Lambertian light trapping in a back-illuminated sensor layer

1. Result and conventions

A silicon layer of thickness d has a randomising texture on the face where light enters and a lossless mirror on the opposite face. In air, and for weak absorption, it absorbs the fraction

A = αd / (αd + 1/(4n²))   (1)

of the photons that reach it. When αd tends to zero at fixed n, A tends to 4n²αd. A single straight pass absorbs αd in the same limit, so the weak-absorption path enhancement is 4n².

The symbols are used as follows.

- A is the number of photons absorbed in the layer divided by the number that arrive from air.
- α is the absorption coefficient for power: over a length s the power falls by the factor e^(−αs).
- n is the real refractive index of the layer. The index of air is set to 1.
- The front is the face where light enters. In a back-illuminated sensor this is the back side of the wafer, and the mirror lies on the wiring side.
- x = αd is the optical thickness. Weak absorption means x ≪ 1. The product n²x may have any size.

Perfect entry transmission means that every photon arriving from air enters the layer, whatever its direction and polarisation. The layer is laterally unbounded and evenly lit, so sideways travel brings as many photons into a given area as it takes out.

The worked case is a model layer with d = 3 µm at a vacuum wavelength of 850 nm. Its index n = 3.6 and its absorption coefficient α = 500 cm⁻¹ are assumed parameters, so the numbers below belong to the model.

2. First derivation: photon balance and the count of modes

This route treats the light in the layer as a population of photons with two loss rates. The absorption rate follows from α. The escape rate follows from thermal equilibrium, without tracing a single ray.

Step 1: count the modes. In a volume V, the number of electromagnetic modes with wavenumber between k and k + dk is V k² dk/π², with both polarisations included. In the layer k = nω/c, where ω is the angular frequency and c the speed of light in vacuum. The index may depend on ω. Differentiation gives

dk/dω = n_g/c, with n_g = n + ω dn/dω,

where n_g is the group index. The number of modes per volume and per unit of angular frequency is therefore

ρ_layer = n² n_g ω²/(π²c³),   ρ_air = ω²/(π²c³).   (2)

Step 2: find the thermal flux that enters. Switch the absorption off in thought and place the layer in a cavity at a uniform temperature. In equilibrium each mode at frequency ω holds the same mean number of photons f, in the layer and in air alike, because the Bose-Einstein occupation depends on frequency and temperature alone.

The photons in air move at speed c in all directions with equal weight. The flux onto the front, per area and per unit of angular frequency, is their density times c times the mean of cos θ over the directions that point at the surface, with the other directions counted as zero:

(1/4π) ∫ cos θ dΩ = (1/2) ∫₀^(π/2) cos θ sin θ dθ = 1/4.

Entry is perfect for all directions, so the entering flux is

Φ_th = (c/4) ρ_air f.   (3)

Step 3: obtain the escape rate. The layer holds N_th = ρ_layer f d photons per area and per unit of angular frequency. Let Γ_e be the escape rate per photon, averaged over evenly filled modes. The mirror passes nothing and absorption is off, so equilibrium requires that the flux out through the front equals the flux in:

Γ_e ρ_layer f d = (c/4) ρ_air f.

The occupation f cancels. With equation (2),

Γ_e = c/(4 n² n_g d).   (4)

The temperature has dropped out. Equation (4) is a property of the layer and its openings, and it applies to any light that fills the modes evenly.

Step 4: switch the absorption on. Photon energy in a weakly absorbing medium travels at the group velocity c/n_g. A loss α per length is then a loss per time of

Γ_a = αc/n_g.   (5)

Step 5: balance the photons under illumination. Let a flux Φ arrive from air, in a narrow frequency band and from any direction. All of it enters. The texture spreads it evenly over the modes, and weak absorption is taken to leave this even filling in place. If N photons per area are present in the steady state, then

Φ = (Γ_e + Γ_a) N.

The absorbed fraction is

A = Γ_a N/Φ = Γ_a/(Γ_a + Γ_e).

Insertion of (4) and (5) gives

A = (αc/n_g) / (αc/n_g + c/(4n²n_g d)) = α / (α + 1/(4n²d)).

Multiplication of numerator and denominator by d yields equation (1). The group index has cancelled: slow light stays longer in the layer, but it is absorbed more slowly per unit of time by the same factor.

Step 6: read off the path. Without absorption the balance is Φ = Γ_e N, and the mean time a photon spends in the layer is N/Φ = 1/Γ_e. Multiplied by the group velocity, this gives the mean path

⟨ℓ⟩ = (c/n_g)/Γ_e = 4n²d.   (6)

For the model layer this is 156 µm, which is 51.8 times the thickness.

The same balance shows what the mirror contributes. If the rear face were a second opening to air with perfect transmission, thermal radiation would enter through two faces, and the flux out would have to double as well. Γ_e would double, and the mean path would fall to 2n²d.

3. Second derivation: a sum over round trips

This route follows one photon from the front to the mirror and back, as often as it takes. It uses geometrical optics and probabilities, and neither modes nor thermal equilibrium appear.

Step 1: state the rules at the two faces. The mirror is flat and reverses the component of travel along the surface normal, so a photon returns to the front at the angle θ at which it left. The front texture erases the memory of direction. Each photon sent into the layer from the front, whether it has just entered or has been returned, has the Lambertian distribution of directions. With μ = cos θ, the probability that μ lies between μ and μ + dμ is

2μ dμ, for 0 < μ < 1.   (7)

A photon that comes back to the front is first redirected by the texture with the same cosine weighting, and then meets a smooth boundary to air. Inside the escape cone it is transmitted with certainty. Outside the cone it is totally reflected, and the texture sends it back into the layer according to (7).

Step 2: find the escape probability. Snell's law gives the edge of the escape cone as sin θ_c = 1/n. The fraction of cosine-weighted photons inside the cone is

q = ∫₀^(θ_c) 2 sin θ cos θ dθ = sin²θ_c = 1/n².   (8)

For the model layer q = 0.0772.

Step 3: find the survival probability of a round trip. At angle θ, the way to the mirror and back has the length 2d/μ. The probability of surviving it, averaged over the distribution (7), is

t = ∫₀¹ 2μ e^(−2x/μ) dμ.   (9)

Step 4: add up the absorption. On the first round trip the photon is absorbed with probability 1 − t. It begins a second one if it survives the first and does not escape, which has probability t(1 − q). As the texture erases the memory of direction, each later trip repeats these odds. The absorbed fraction is the geometric series

A = (1 − t) [1 + t(1 − q) + t²(1 − q)² + …] = (1 − t) / (1 − t(1 − q)).

The denominator equals (1 − t) + tq, so with q = 1/n²

A = (1 − t) / (1 − t + t/n²).   (10)

Up to this point x may have any positive value.

Step 5: take the limit of weak absorption. From (9),

(1 − t)/x = ∫₀¹ 2μ (1 − e^(−2x/μ))/x dμ.

For every μ > 0 the integrand tends to 2μ · 2/μ = 4 as x tends to zero. Since 1 − e^(−y) ≤ y for y ≥ 0, the integrand never exceeds 4. By the dominated convergence theorem the limit may be taken under the integral, hence

(1 − t)/x → 4 and t → 1.   (11)

Now write (10) as the ratio of absorbed to escaped photons:

A/(1 − A) = n² (1 − t)/t.

By (11), the right-hand side divided by 4n²x tends to 1, and this quotient does not contain n. To leading order in x, for any size of n²x,

A/(1 − A) = 4n²αd.   (12)

Solving for A gives A = 4n²αd/(1 + 4n²αd). Division of numerator and denominator by 4n² yields equation (1).

Step 6: see where each factor comes from. Without absorption, the number of round trips before escape follows a geometric distribution with mean 1/q = n². The mean length of one round trip is

∫₀¹ 2μ (2d/μ) dμ = 4d.

In this 4d, one factor of 2 is the return from the mirror and the other is the mean obliquity of cosine-weighted rays. The direction of a trip does not influence whether the photon escapes after it, so the means multiply and the mean path is again n² · 4d = 4n²d.

The escape rates agree too. A mean round trip takes the time 4d n_g/c and ends in escape with probability 1/n². The ratio of this probability to this time is c/(4n²n_g d), which is equation (4).

4. Numbers for the model layer

The model layer has the optical thickness αd = 0.150. Equation (1) gives A = 0.886. A single pass through the same thickness, with perfect entry and no mirror, absorbs 1 − e^(−αd) = 0.139.

The gain in absorption is therefore a factor of 6.36, which is smaller than the path enhancement 4n² = 51.8. The reason is contained in (1), which can be written

A/(αd) = 4n²/(1 + 4n²αd).

The full factor 4n² appears when 4n²αd ≪ 1. Here 4n²αd = 7.78, and the absorption is close to its ceiling of one.

To absorb the same fraction in a single pass, a layer without texture or mirror but with perfect entry would need the thickness −ln(1 − A)/α = 43.4 µm.

Equation (1) gives A = 1/2 when αd = 1/(4n²). For the thickness of 3 µm this happens at α = 64.3 cm⁻¹.

Equation (10) holds for any x under the rules of the second route, so it shows what the weak-absorption step changes. Two further assumed absorption coefficients are added for comparison, with d and n unchanged.

α = 10 cm⁻¹, αd = 0.00300:
equation (1) gives 0.135, equation (10) gives 0.134.

α = 100 cm⁻¹, αd = 0.0300:
equation (1) gives 0.609, equation (10) gives 0.607.

α = 500 cm⁻¹, αd = 0.150:
equation (1) gives 0.886, equation (10) gives 0.896.

Relative to equation (10), equation (1) deviates by 0.559 %, 0.274 % and −1.14 % in the three cases. The sign changes within the set: equation (1) lies above equation (10) in the first two cases and below it in the third.

Equations (1) and (10) stay close together over the whole range, while the single pass lies far below them at weak absorption and catches up only as all three curves approach one. Plotted is the absorbed fraction against the absorption coefficient, with d = 3 µm and n = 3.6 held fixed and perfect entry in all three cases. The vertical line marks 4n²αd = 1, where equation (1) gives A = 1/2.

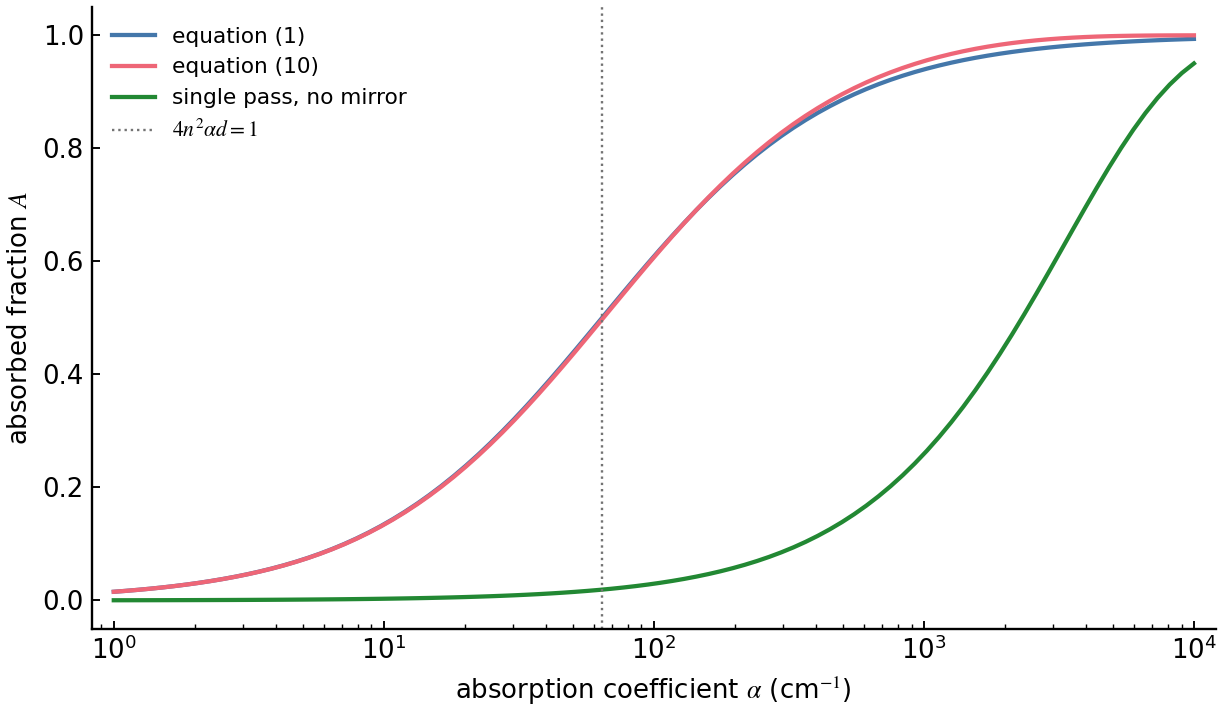

5. What each route assumes

Both routes assume

- perfect entry from air for the light that is to be detected,
- a mirror without loss and a texture that does not absorb,
- a laterally unbounded, evenly lit layer with uniform n and α,
- linear absorption, so that α does not depend on the intensity,
- weak absorption, αd ≪ 1, for the final form (1).

The first route assumes in addition

- that entry is perfect for all directions and both polarisations, because the thermal flux (3) arrives from the whole hemisphere,
- that the density of modes in the layer is that of bulk material; the model layer is 12.7 wavelengths thick, counted in the material,
- that the incoming light fills the modes evenly in the steady state, and that absorption does not disturb this filling,
- that the frequency band contains many modes, so that the average rate Γ_e describes it.

It needs no law for the angles at which the texture scatters, no escape cone and no particular shape of the mirror. Weak absorption enters in steps 4 and 5, through the group velocity and the even filling.

The second route assumes in addition

- that light travels as rays whose powers add, without interference between successive trips,
- that the texture gives the cosine-weighted distribution (7) at each encounter, whatever the direction of arrival,
- that a photon inside the escape cone leaves with certainty,
- that the mirror is flat and preserves the angle to the normal.

It needs no thermal equilibrium, no density of modes and no even filling of the layer. Weak absorption enters in step 5, when equation (10) is reduced to equation (1).

The factor n² enters the first route through the density of modes and the second through the escape cone. These are two descriptions of the same fact. The wavevector components along the surface fill a disc of radius nω/c in the layer and a disc of radius ω/c in air. By (2), the density of modes times a quarter of the group velocity is

(c/n_g) ρ_layer/4 = π(nω/c)²/(4π³),

which is proportional to the area of the layer's disc; the same relation with n = n_g = 1 holds in air. The n² in the density of modes is thus the ratio of the two areas. Snell's law conserves the component along the surface, so the escape cone is the part of the layer's disc that coincides with the disc of air. Cosine-weighted light fills the layer's disc evenly, because 2 sin θ cos θ dθ = d(sin²θ), and the fraction in the cone is the inverse ratio of the areas, q = 1/n².